\section*{Does the Hahn-echo time for $1/f$ noise survive if the exponent is not quite 1?}

\subsection*{Question}

I am modelling a spin qubit in an enriched Si/SiGe quantum dot with a micromagnet. Charge noise moves the dot in the field gradient, so the qubit frequency fluctuates. For Gaussian frequency noise with the two-sided spectrum $S(\omega)=A/|\omega|$, I use the ideal Hahn-echo result
\begin{equation}
W(t)=\exp\left(-\frac{A t^2\ln 2}{2\pi}\right),\qquad
T_0=\sqrt{\frac{2\pi}{A\ln 2}} ,
\end{equation}
where $t$ is the total free-evolution time and $T_0$ is the time at which $W=1/e$.

I fix $A$ from the spectrum at $1$ Hz. Now I want to let the spectrum fall as $1/|\omega|^{1+\delta}$, with an assumed $\delta=0.1$, while keeping its value at $1$ Hz. Where does the exponent 1 enter the derivation, and is the relative change of the echo time about as small as $\delta$ itself?

\subsection*{Answer}

No. The relative change is $\delta$ times half a logarithm, and the logarithm measures how far the echo's frequency band lies from the frequency at which you fixed the amplitude. To first order,
\begin{equation}
\frac{T}{T_0}=1+\frac{\delta}{2}L_0,\qquad
L_0=\ln\frac{c}{\omega_0T_0},\qquad
c=\sqrt2\,e^{3/2-\gamma},
\end{equation}
where $\omega_0$ is the angular reference frequency, $\gamma$ is Euler's constant and $c=3.56$. For the model device below, $L_0=8.80$, and $\delta=0.1$ lengthens the echo time by $44.0$ percent at first order. Here is the derivation.

\subsubsection*{Conventions, and the result for exponent 1}

Let $\delta\omega(t)$ be the stationary, zero-mean Gaussian fluctuation of the angular qubit frequency, with
\begin{equation}
\langle\delta\omega(t)\,\delta\omega(0)\rangle
=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega)e^{i\omega t}.
\end{equation}
The echo has one instantaneous, error-free $\pi$ pulse at $t/2$. It reverses the sign with which later fluctuations add to the phase, so
\begin{equation}
\phi=\int_0^{t/2}\delta\omega(t')\,dt'-\int_{t/2}^{t}\delta\omega(t')\,dt' .
\end{equation}
The Fourier transform of this sign pattern has the squared modulus
\begin{equation}
|F(\omega)|^2=\frac{16\sin^4(\omega t/4)}{\omega^2}.
\end{equation}
For a Gaussian phase, $W=\langle e^{i\phi}\rangle=e^{-\chi}$ with $\chi=\langle\phi^2\rangle/2$, hence
\begin{equation}
\chi(t)=\frac12\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega)|F(\omega)|^2
=\frac{8}{\pi}\int_0^\infty S(\omega)\frac{\sin^4(\omega t/4)}{\omega^2}\,d\omega .
\end{equation}
Insert $S=A/\omega$ and put $x=\omega t/4$:
\begin{equation}
\chi_0(t)=\frac{A t^2}{2\pi}\int_0^\infty\frac{\sin^4x}{x^3}\,dx
=\frac{A t^2\ln2}{2\pi}.
\end{equation}
The value $\ln 2$ of the integral follows from the general formula derived below. The integrand behaves as $x$ near zero, so no infrared cutoff is needed.

\subsubsection*{Where the exponent enters}

It enters at the substitution $x=\omega t/4$. With exponent 1, the constant $A$ has the dimension of a squared frequency, and the spectrum contains no other scale. The integral is then a pure number, and $T_0\propto A^{-1/2}$ follows from dimensions.

Now take
\begin{equation}
S(\omega)=\frac{A}{|\omega|}\left(\frac{\omega_0}{|\omega|}\right)^{\delta},
\qquad A=\omega_0S(\omega_0),\qquad -2<\delta<2 .
\end{equation}
This holds the spectrum at $\omega_0$ fixed while $\delta$ varies. The reference frequency is now a second scale. The same substitution gives
\begin{equation}
\chi(t)=\frac{A t^2}{2\pi}\left(\frac{\omega_0t}{4}\right)^{\delta}K(\delta),
\qquad
K(\delta)=\int_0^\infty\frac{\sin^4x}{x^{3+\delta}}\,dx .
\end{equation}
The stated range of $\delta$ makes the integral converge at both ends. Two things have changed: the exponent $\chi$ grows as $t^{2+\delta}$, and its size depends on $\omega_0t$.

\subsubsection*{The first correction}

It helps to read the $1/f$ integrand as a probability density,
\begin{equation}
p(x)=\frac{\sin^4x}{x^3\ln2},\qquad \int_0^\infty p(x)\,dx=1 ,
\end{equation}
and to write $\langle\cdots\rangle_p$ for averages over it. Since $\omega=4x/t$,
\begin{equation}
R(t)\equiv\frac{\chi(t)}{\chi_0(t)}
=\left\langle\left(\frac{\omega_0}{\omega}\right)^{\delta}\right\rangle_p
=1-\delta\left\langle\ln\frac{\omega}{\omega_0}\right\rangle_p+O(\delta^2).
\end{equation}
So the first correction is set by the mean logarithm of the frequencies that dephase the echo. To find that mean, evaluate $K(\delta)$. Use
\begin{equation}
\frac{1}{x^{3+\delta}}=\frac{1}{\Gamma(3+\delta)}\int_0^\infty u^{2+\delta}e^{-ux}\,du,
\end{equation}
\begin{equation}
\int_0^\infty e^{-ux}\sin^4x\,dx=\frac{24}{u(u^2+4)(u^2+16)} .
\end{equation}
All integrands are non-negative, so the order of integration can be exchanged. With partial fractions,
\begin{equation}
K(\delta)=\frac{2}{\Gamma(3+\delta)}\int_0^\infty u^{1+\delta}
\left[\frac{1}{u^2+4}-\frac{1}{u^2+16}\right]du .
\end{equation}
For $-2<\delta<0$ the two terms converge separately, through
\begin{equation}
\int_0^\infty\frac{u^{1+\delta}}{u^2+a^2}\,du=-\frac{\pi a^\delta}{2\sin(\pi\delta/2)},\qquad a>0 .
\end{equation}
Therefore
\begin{equation}
K(\delta)=\frac{\pi\,(4^\delta-2^\delta)}{\Gamma(3+\delta)\,\sin(\pi\delta/2)} .
\end{equation}
Both sides are analytic in $\delta$ for $|\mathrm{Re}\,\delta|<2$ once the removable point $\delta=0$ is filled in, so the formula holds throughout $-2<\delta<2$. Its limit at $\delta=0$ is $\ln 2$, which supplies the integral used above.

Next expand the logarithm of $K$. The three factors contribute
\begin{equation}
\ln\frac{4^\delta-2^\delta}{\delta\ln2}=\frac{3\ln2}{2}\,\delta+\frac{\ln^22}{24}\,\delta^2+O(\delta^3),
\end{equation}
\begin{equation}
\ln\frac{\Gamma(3+\delta)}{2}=\left(\frac32-\gamma\right)\delta
+\frac12\left(\frac{\pi^2}{6}-\frac54\right)\delta^2+O(\delta^3),
\end{equation}
\begin{equation}
\ln\frac{\sin(\pi\delta/2)}{\pi\delta/2}=-\frac{\pi^2}{24}\,\delta^2+O(\delta^4).
\end{equation}
Since $K(\delta)/\ln2=\langle x^{-\delta}\rangle_p$, its logarithm generates the cumulants of $\ln x$:
\begin{equation}
\ln\frac{K(\delta)}{\ln2}=-\delta\,\langle\ln x\rangle_p+\frac{\delta^2}{2}\sigma^2+O(\delta^3),
\end{equation}
where $\sigma^2$ is the variance of $\ln x$. Matching coefficients gives
\begin{equation}
\langle\ln x\rangle_p=\frac32-\gamma-\frac32\ln2,\qquad
\sigma^2=\frac54+\frac{\ln^22}{12}-\frac{\pi^2}{12}.
\end{equation}
Define the echo's logarithmic mean frequency by $\ln\omega_*=\langle\ln\omega\rangle_p$. Because $\omega=4x/t$,
\begin{equation}
\omega_*(t)=\frac{4}{t}\,e^{\langle\ln x\rangle_p}=\frac{\sqrt2\,e^{3/2-\gamma}}{t}=\frac{c}{t}.
\end{equation}
The first correction to the decay is therefore
\begin{equation}
\chi(t)=\frac{A t^2\ln2}{2\pi}\left[1-\delta\ln\frac{\omega_*(t)}{\omega_0}+O(\delta^2)\right].
\end{equation}
At first order in $\delta$, if $\omega_*>\omega_0$, a steeper spectrum leaves less noise in the echo band and the echo lasts longer, while a shallower spectrum does the opposite.

\subsubsection*{From the decay to the echo time}

Let $T$ be the new $1/e$ time, so $\chi(T)=1$. Since $\chi\propto t^{2+\delta}$ and $\chi_0(T_0)=1$,
\begin{equation}
\left(\frac{T}{T_0}\right)^{2+\delta}R(T_0)=1,
\qquad R(T_0)=\exp\left(-\delta L_0+\frac{\delta^2\sigma^2}{2}+O(\delta^3)\right).
\end{equation}
Expanding to second order,
\begin{equation}
\frac{T}{T_0}=1+\frac{\delta L_0}{2}
+\delta^2\left(\frac{L_0^2}{8}-\frac{L_0}{4}-\frac{\sigma^2}{4}\right)+O(\delta^3).
\end{equation}
The second-order term contains $L_0^2$. A small $\delta$ is therefore not enough for the linear formula when $L_0$ is large: $\delta L_0$ must be small too.

The terms that carry the large logarithm can be kept together. Drop $\sigma^2$ and the higher cumulants in $R(T_0)$, but do not expand the exponential:
\begin{equation}
T_{\rm p}=T_0\exp\left(\frac{\delta L_0}{2+\delta}\right).
\end{equation}
This is an upper bound on $T$. Jensen's inequality gives $R(T_0)\ge e^{-\delta L_0}$ for either sign of $\delta$, and a larger $R(T_0)$ means a shorter time. With no expansion at all, the closed form of $K$ gives
\begin{equation}
T=T_0\left[\left(\frac{4}{\omega_0T_0}\right)^{\delta}\frac{\ln2}{K(\delta)}\right]^{1/(2+\delta)} .
\end{equation}

\subsubsection*{Size in the Si/SiGe device}

Take a model in which all frequency noise comes from displacement $\delta x$ of the dot along one axis, in a uniform gradient $b$ of the field component parallel to the quantization axis. Nuclear-spin noise is set to zero. Then
\begin{equation}
\delta\omega=\frac{g\mu_B b}{\hbar}\,\delta x,\qquad
\sqrt A=\frac{g\mu_B b}{\hbar}\,r ,
\end{equation}
where $r^2=\omega_0S_x(\omega_0)$ and $S_x$ is the two-sided displacement spectrum in the same convention as $S$. I use these assumed parameters:

\begin{itemize}
\item electron factor $g=2$;
\item micromagnet gradient $b=0.2$ mT/nm;
\item displacement amplitude $r=0.001$ nm, fixed at $\omega_0/2\pi=1$ Hz.
\end{itemize}

They give $\sqrt A/2\pi=5.60$ kHz and $T_0=85.6$ $\mu$s. The logarithmic mean frequency of an echo of that length is
\begin{equation}
\frac{\omega_*(T_0)}{2\pi}=6.62\ \mathrm{kHz}.
\end{equation}
The amplitude was fixed $3.82$ decades below this frequency, which is $L_0=8.80$ in natural-logarithm units. That distance is the lever arm on which a small change of slope acts. By comparison, the spread of the echo band itself is $\sigma=0.684$ in the same units.

The full echo time climbs much more steeply with $\delta$ than it would if its relative change were $\delta$ itself, and the first-order line, tangent at $\delta=0$, falls below it on both sides. The curves show $T/T_0$ against $\delta$ for the device parameters above, with the amplitude held fixed at 1 Hz.

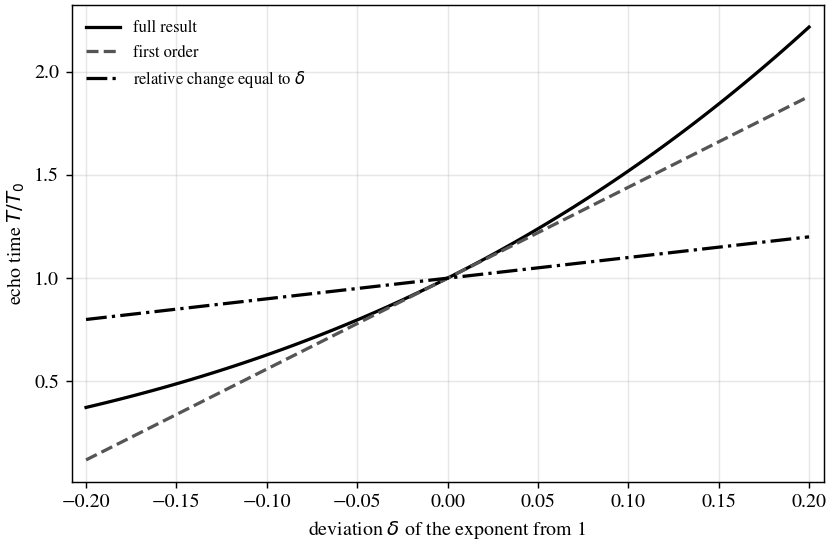

The table lists the $1/e$ time in $\mu$s for several assumed values of $\delta$, with the amplitude at $1$ Hz unchanged.

\begin{center}
\begin{tabular}{cccc}
$\delta$ & first order & $T_{\rm p}$ & full $T$ \\
\hline
$-0.1$ & $47.9$ & $53.9$ & $53.8$ \\
$0.02$ & $93.1$ & $93.4$ & $93.4$ \\
$0.1$ & $123$ & $130$ & $130$ \\
$0.2$ & $161$ & $190$ & $190$
\end{tabular}
\end{center}

For your $\delta=0.1$, the full change of the echo time is $51.9$ percent, against $44.0$ percent from the first-order term. The bound $T_{\rm p}$ lies $0.11$ percent above the full result. At first order, a change of one tenth in the echo time requires
\begin{equation}
|\delta|=\frac{1}{5L_0}=0.0227 .
\end{equation}

\subsubsection*{How to keep the simple formula}

Fix the amplitude in the echo band instead of at $1$ Hz. Define
\begin{equation}
A_*=\omega_*S(\omega_*),\qquad \omega_*=\frac{c}{t}.
\end{equation}
The power-law spectrum gives $A_*=A(\omega_0/\omega_*)^\delta$, and so
\begin{equation}
\chi(t)=\frac{A_*t^2\ln2}{2\pi}\left[1+\frac{\delta^2\sigma^2}{2}+O(\delta^3)\right].
\end{equation}
The first-order correction has vanished, and so has the large logarithm. Since $A_*$ depends on $t$, the $1/e$ time now follows from a self-consistency condition:
\begin{equation}
T=\sqrt{\frac{2\pi}{A_*(T)\ln2}} .
\end{equation}
Its solution is the time $T_{\rm p}$ found above. Your original formula therefore needs no new prefactor at first order in $\delta$; it needs the noise amplitude at the frequency $c/(2\pi T)$.

The same point matters when the calculation is run backwards. Suppose you know the echo time $T$ and infer an amplitude from the $1/f$ formula, $A_{\rm inf}=2\pi/(T^2\ln2)$. If the spectrum has exponent $1+\delta$, the amplitude at $\omega_0$ is instead
\begin{equation}
A=\frac{2\pi}{T_0^2\ln2}=A_{\rm inf}\left(\frac{T}{T_0}\right)^2 .
\end{equation}
In the model with $\delta=0.1$ this factor is $2.31$. Extrapolating the echo result to $1$ Hz with exponent 1 would underestimate $A$ by that factor.

The gradient dependence changes as well. At fixed displacement noise $A\propto b^2$, while $\chi\propto A t^{2+\delta}$, so
\begin{equation}
T\propto b^{-2/(2+\delta)} .
\end{equation}
Doubling the gradient multiplies the echo time by $0.517$ for $\delta=0.1$, instead of by $1/2$.

These results use Gaussian stationary noise, linear coupling, an instantaneous error-free $\pi$ pulse, and a single power law at all frequencies. Within those premises, the assumption of exponent 1 is harmless at first order when the amplitude is taken at $\omega_*$. When it is taken at $\omega_0$, the correction to the echo time is $\frac12\delta\ln[\omega_*(T_0)/\omega_0]$.